Dear colleague,

The first calculation below, of the dopant concentration at the surface of an annealed wafer, is **wrong**. It takes a stretched exponential that holds at short times and extends it to long times. I will show you how a count of atoms exposes the mistake, which line contains it, and how the mended derivation leads to the Mittag-Leffler function and a much longer anneal.

## The model, common to both calculations

Take a model semiconductor filling the half-space $x>0$, with a dopant concentration $c(x,t)$ that starts at the uniform value $c_0$. The dopant diffuses with constant diffusivity $D$. It evaporates from the surface with an outward flux $k\,c(0,t)$, where $k$ is constant, and none returns from the gas:

$$\frac{\partial c}{\partial t}=D\frac{\partial^2c}{\partial x^2},\qquad D\frac{\partial c}{\partial x}\bigg|_{x=0}=k\,c(0,t),\qquad c(\infty,t)=c_0. \tag{1}$$

I use the assumed parameters $D$ = 10⁻¹⁴ cm²/s and $k$ = 10⁻⁸ cm/s, so every number below belongs to this model. They define a length $\ell=D/k$ = 10 nm and a time $\tau=D/k^2$ = 100 s. Let $c_0$ = 10¹⁸ cm⁻³, and suppose you want the time at which the surface fraction $\phi(t)=c(0,t)/c_0$ has fallen to $f$ = 0.05.

Write the Laplace transform as $\tilde\phi(s)=\int_0^\infty e^{-st}\phi(t)\,dt$, with powers of $s$ on the principal branch, $|\arg s|<\pi$. The transformed diffusion equation is $s\tilde c-c_0=D\,\partial_x^2\tilde c$. Its bounded solution with surface value $c_0\tilde\phi$ is

$$\tilde c(x,s)=\frac{c_0}{s}-c_0\left(\frac1s-\tilde\phi\right)e^{-x\sqrt{s/D}}. \tag{2}$$

Inserting this into the surface condition of (1) gives

$$s^{1/2}\tilde\phi-s^{-1/2}=-\tau^{-1/2}\,\tilde\phi. \tag{3}$$

To read (3) as an equation in time, define the Caputo derivative of order $0<a<1$,

$$\partial_t^a\phi=\frac{1}{\Gamma(1-a)}\int_0^t\frac{\phi'(u)}{(t-u)^a}\,du,$$

and use the transform pair

$$\frac{t^p}{\Gamma(1+p)}\;\longleftrightarrow\;s^{-p-1},\qquad p>-1. \tag{4}$$

By the convolution theorem, $\partial_t^a\phi$ has the transform $s^a\tilde\phi-s^{a-1}\phi(0)$. Equation (3) is therefore the case $a=1/2$ of the fractional relaxation equation

$$\partial_t^a\phi=-\tau^{-a}\phi,\qquad \phi(0)=1,$$

whose transformed solution is

$$\tilde\phi(s)=\frac{s^{a-1}}{s^a+\tau^{-a}}. \tag{5}$$

I keep $a$ general where I can and abbreviate $z=(t/\tau)^a$. For the wafer, $z=\sqrt{t/\tau}$.

## The wrong attempt

At large $s$, (5) expands as $s^{-1}-\tau^{-a}s^{-1-a}+\dots$. Inverting term by term with (4) gives

$$\phi=1-\frac{z}{\Gamma(1+a)}+O(z^2). \tag{W1}$$

Taking the logarithm,

$$\ln\phi=-\frac{z}{\Gamma(1+a)}+O(z^2). \tag{W2}$$

The attempt now drops the remainder, exponentiates, and declares the result to be the relaxation law:

$$\phi_{\mathrm W}(t)=\exp\left[-\frac{(t/\tau)^a}{\Gamma(1+a)}\right]\quad\text{for all }t\qquad\textbf{(wrong)}. \tag{W3}$$

This function starts at 1, decreases monotonically and tends to zero, so those three checks raise no alarm. For the wafer, $\Gamma(3/2)=\sqrt\pi/2$ gives $\phi_{\mathrm W}=e^{-bz}$ with $b=2/\sqrt\pi$. Setting $\phi_{\mathrm W}=f$ yields

$$t_{\mathrm W}=\frac{\pi}{4}\,\tau\,(\ln f)^2\qquad\textbf{(wrong)}. \tag{W4}$$

The wrong answer is that you may stop the anneal after 705 s.

## The symptom: the atoms do not add up

The number of atoms lost per unit area can be counted in two ways. The first count integrates the flux through the surface:

$$Q_{\mathrm{out}}(t)=k c_0\int_0^t\phi(u)\,du. \tag{6}$$

The second counts the atoms missing from the interior, $Q_{\mathrm{in}}=\int_0^\infty(c_0-c)\,dx$. Equation (2) holds for any prescribed surface history, and integrating it over depth gives $\tilde Q_{\mathrm{in}}=c_0\sqrt{D/s}\,(1/s-\tilde\phi)$. By (4) and the convolution theorem,

$$Q_{\mathrm{in}}(t)=c_0\sqrt{\frac D\pi}\int_0^t\frac{1-\phi(u)}{\sqrt{t-u}}\,du. \tag{7}$$

Conservation of atoms requires $Q_{\mathrm{in}}=Q_{\mathrm{out}}$ at every time. Put $\phi_{\mathrm W}$ into (6), using $k\tau=\ell$:

$$Q_{\mathrm{out}}^{\mathrm W}=\frac\pi2\,c_0\ell\left[1-(1+bz)e^{-bz}\right]\;\longrightarrow\;\frac\pi2\,c_0\ell\qquad(t\to\infty).$$

The evaporated dose saturates. Now put the same function into (7) and substitute $u=t\sin^2\theta$:

$$Q_{\mathrm{in}}^{\mathrm W}=c_0\ell\,\frac{2z}{\sqrt\pi}\int_0^{\pi/2}\left(1-e^{-bz\sin\theta}\right)\sin\theta\,d\theta.$$

The last integral tends to 1 at large $z$, so the missing dose grows without bound, as $2c_0\sqrt{Dt/\pi}$. At $t$ = 10000 s, the wrong solution has 1.12 × 10¹³ atoms per cm² missing from the wafer, while 1.57 × 10¹² per cm² have crossed its surface. The two counts differ by a factor of 7.13.

You can see the same defect for every $0<a<1$ without inverting anything. The stretched exponential has a finite area,

$$\int_0^\infty\phi_{\mathrm W}\,dt=\tau\,\Gamma(1+a)^{1/a}\,\Gamma(1+1/a),$$

so its transform stays finite as $s\to0^+$. The required transform (5) diverges there as $\tau^as^{a-1}$. Hence $\phi_{\mathrm W}$ cannot be its inverse.

## The faulty line

Lines (W1) and (W2) are correct statements about $z\to0$. The fault is the phrase "for all $t$" in (W3), which discards a remainder outside the limit in which it was shown to be small.

The next term of the large-$s$ expansion is $\tau^{-2a}s^{-1-2a}$, which adds $z^2/\Gamma(1+2a)$ to (W1). The logarithm then reads

$$\ln\phi=-\frac{z}{\Gamma(1+a)}+\kappa_a z^2+O(z^3),\qquad \kappa_a=\frac{1}{\Gamma(1+2a)}-\frac{1}{2\,\Gamma(1+a)^2}. \tag{8}$$

The sign of $\kappa_a$ follows from the ratio $\Gamma(1+2a)/\Gamma(1+a)^2$. Its logarithmic derivative is $2[\psi(1+2a)-\psi(1+a)]$, which is positive because the digamma function $\psi$ increases on the positive axis. The ratio equals 2 at $a=1$, so it is below 2 for $0<a<1$, and $\kappa_a>0$ throughout that range.

The stretched exponential thus agrees with the solution through first order in $z$ and departs from it at second order. For the wafer, $\kappa_{1/2}=1-2/\pi$ = 0.363. The attempt used (W3) at $z$ = 2.65, where the first discarded term, $\kappa_{1/2}z^2$, is 2.56, against a retained term of magnitude 3.00.

## The mended derivation

**All times.** Keep the whole geometric series of (5), which converges for $|s\tau|>1$:

$$\tilde\phi(s)=\sum_{n=0}^\infty(-1)^n\,\tau^{-na}s^{-na-1}.$$

Applying (4) to each term gives

$$\phi(t)=\sum_{n=0}^\infty\frac{(-z)^n}{\Gamma(1+na)}=E_a\!\left[-(t/\tau)^a\right], \tag{9}$$

where $E_a(y)=\sum_{n\ge0} y^n/\Gamma(1+na)$ is the Mittag-Leffler function. The series converges for every $z$, since $\Gamma(1+na)/\Gamma(1+na+a)\to0$. The transforms of the absolute values of its terms have a finite sum for $s>1/\tau$, which justifies exchanging sum and integral. By uniqueness of the Laplace transform, (9) is the solution.

**Long times.** Return to the Bromwich inversion integral of (5). On the principal sheet $|\arg s^a|<a\pi<\pi$, so the denominator has no zero. Fold the contour onto the cut along the negative real axis. The large arcs vanish by Jordan's lemma, and a circle of radius $\rho$ about the origin contributes $O(\rho^a)$, which vanishes as it shrinks. The two banks, $s=re^{\pm i\pi}/\tau$, leave

$$\phi(t)=\int_0^\infty K_a(r)\,e^{-rt/\tau}\,dr, \tag{10}$$

$$K_a(r)=-\frac{1}{\pi\tau}\operatorname{Im}\tilde\phi\!\left(\frac{re^{i\pi}}{\tau}\right)=\frac1\pi\,\frac{r^{a-1}\sin\pi a}{r^{2a}+2r^a\cos\pi a+1}.$$

The denominator equals $|r^ae^{i\pi a}+1|^2$, so $K_a$ is positive and $\phi$ is positive and decreasing. At small $r$, $K_a\sim r^{a-1}\sin(\pi a)/\pi$. Watson's lemma and the reflection formula $\Gamma(a)\Gamma(1-a)=\pi/\sin\pi a$ then give

$$\phi(t)\sim\frac{\sin\pi a}{\pi}\,\Gamma(a)\left(\frac t\tau\right)^{-a}=\frac{(t/\tau)^{-a}}{\Gamma(1-a)}\qquad(t\to\infty). \tag{11}$$

This power law has infinite area, as the divergence of (5) at $s=0$ demands.

**The wafer.** For $a=1/2$, put $r=v^2$ in (10):

$$\phi=\frac2\pi\int_0^\infty\frac{e^{-z^2v^2}}{1+v^2}\,dv. \tag{12}$$

Multiplying by $e^{-z^2}$ and differentiating with respect to $z$ cancels the denominator and leaves a Gaussian integral, so that $d(e^{-z^2}\phi)/dz=-(2/\sqrt\pi)\,e^{-z^2}$. Integrating from $\phi=1$ at $z=0$,

$$\phi=E_{1/2}(-z)=e^{z^2}\operatorname{erfc}z,\qquad z=\sqrt{t/\tau}, \tag{13}$$

with $\operatorname{erfc}z=(2/\sqrt\pi)\int_z^\infty e^{-y^2}dy$. Inserting $1-v^2<1/(1+v^2)<1$ into (12) brackets the solution for every $z>0$:

$$\frac{1}{\sqrt\pi\,z}\left(1-\frac{1}{2z^2}\right)<\phi<\frac{1}{\sqrt\pi\,z}. \tag{14}$$

**The count of atoms.** Equation (3) can be written as $1/s-\tilde\phi=\tilde\phi/\sqrt{s\tau}$. This turns $\tilde Q_{\mathrm{in}}$ into $kc_0\tilde\phi/s$, which is $\tilde Q_{\mathrm{out}}$, so the two counts now agree. The same relation gives $\tilde Q_{\mathrm{in}}=c_0\sqrt D\,s^{-3/2}-c_0\ell\,(1/s-\tilde\phi)$, whose inverse is

$$Q(t)=c_0\ell\left[\frac{2z}{\sqrt\pi}-1+\phi\right]. \tag{15}$$

At $t$ = 10000 s, both counts give 1.03 × 10¹³ atoms per cm². The flux integral of the wrong solution was too small by a factor of 6.58.

## The size of the error

For the wafer, the error has one sign at all times. Shifting the integration variable in the definition of erfc by $y=z+w$ turns (13) into

$$\phi=\frac{2}{\sqrt\pi}\int_0^\infty e^{-w^2-2zw}\,dw.$$

Hence $d^2\ln\phi/dz^2$ is four times the variance of $w$ under the normalised weight proportional to $e^{-w^2-2zw}$, and is positive. Since $\ln\phi_{\mathrm W}$ is linear in $z$, the function $\ln(\phi/\phi_{\mathrm W})$ is convex. By (8) it starts from zero with zero slope. The ratio $\phi/\phi_{\mathrm W}$ therefore rises monotonically from 1, and by (14) it grows without bound.

| $t$ (s) | Solution (13) | Wrong form (W3) | Long-time form (11) | $\phi/\phi_{\mathrm W}$ |
|---|---|---|---|---|
| 1 | 0.896 | 0.893 | 5.64 | 1.004 |
| 10 | 0.724 | 0.700 | 1.78 | 1.034 |
| 100 | 0.428 | 0.324 | 0.564 | 1.32 |
| 1000 | 0.171 | 0.0282 | 0.178 | 6.05 |
| 10000 | 0.0561 | 1.26 × 10⁻⁵ | 0.0564 | 4460 |

The stretched exponential stays within 1% of the solution up to $t$ = 2.90 s, at which point the surface still holds a fraction 0.833 of its initial concentration. Your target lies far outside that interval.

Solving $e^{z^2}\operatorname{erfc}z=f$ gives $z$ = 11.2, and so an anneal time $t_f=\tau z^2$ = 1.26 × 10⁴ s. The upper bound in (14) gives the estimate

$$t_f<\frac{\tau}{\pi f^2},$$

which is 1.27 × 10⁴ s here and becomes an asymptotic equality as $f\to0$. The required time thus grows as $1/f^2$, whereas (W4) makes it grow as $(\ln f)^2$.

Compare the solution (13) with the wrong form (W3) and the long-time form (11), plotted against time on logarithmic axes for the wafer with $\tau$ = 100 s. The stretched exponential follows the solution at first and then plunges, while the solution approaches the straight line of the $t^{-1/2}$ law from below. You can see the wrong curve cross the target $f$ = 0.05 at $t_{\mathrm W}$ = 705 s, whereas the solution reaches it only at $t_f$ = 1.26 × 10⁴ s.

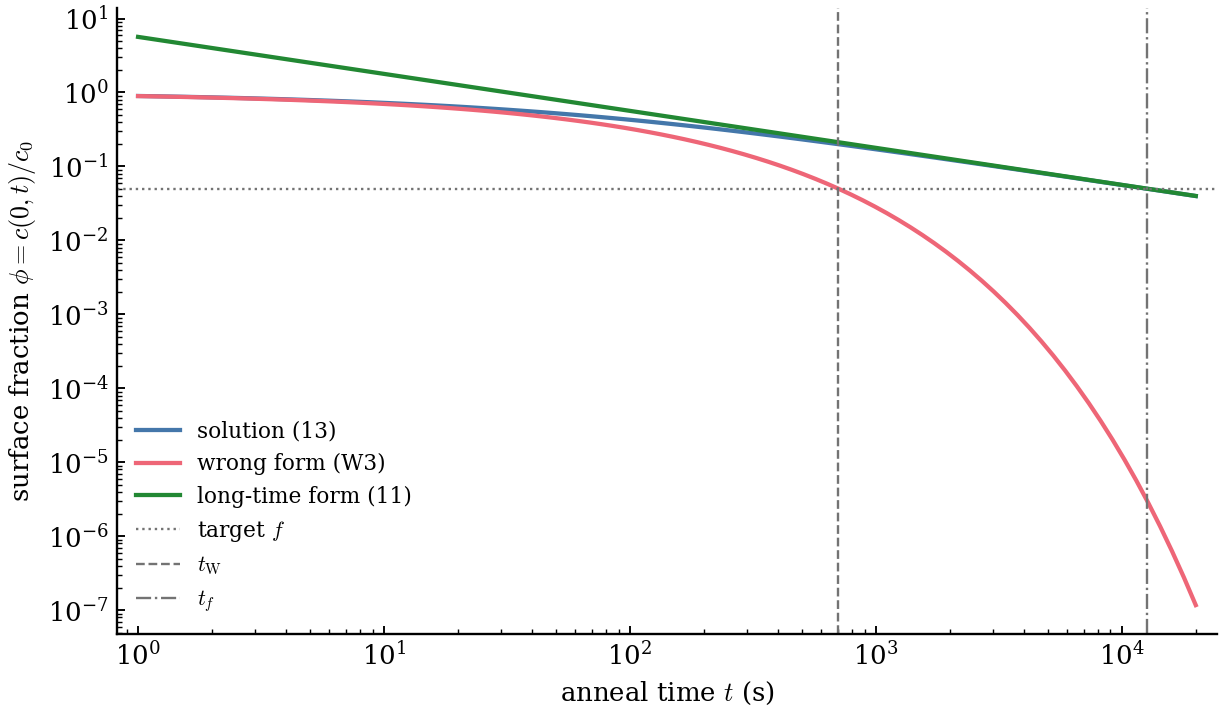

For a half-space with uniform initial doping, constant $D$ and $k$, and no return flux, the anneal to your target takes 17.9 times as long as the wrong attempt says. If you stopped at the wrong time of 705 s, the surface of the model wafer would hold 2.00 × 10¹⁷ dopant atoms per cm³ instead of the intended 5.00 × 10¹⁶, too many by a factor of 4.00.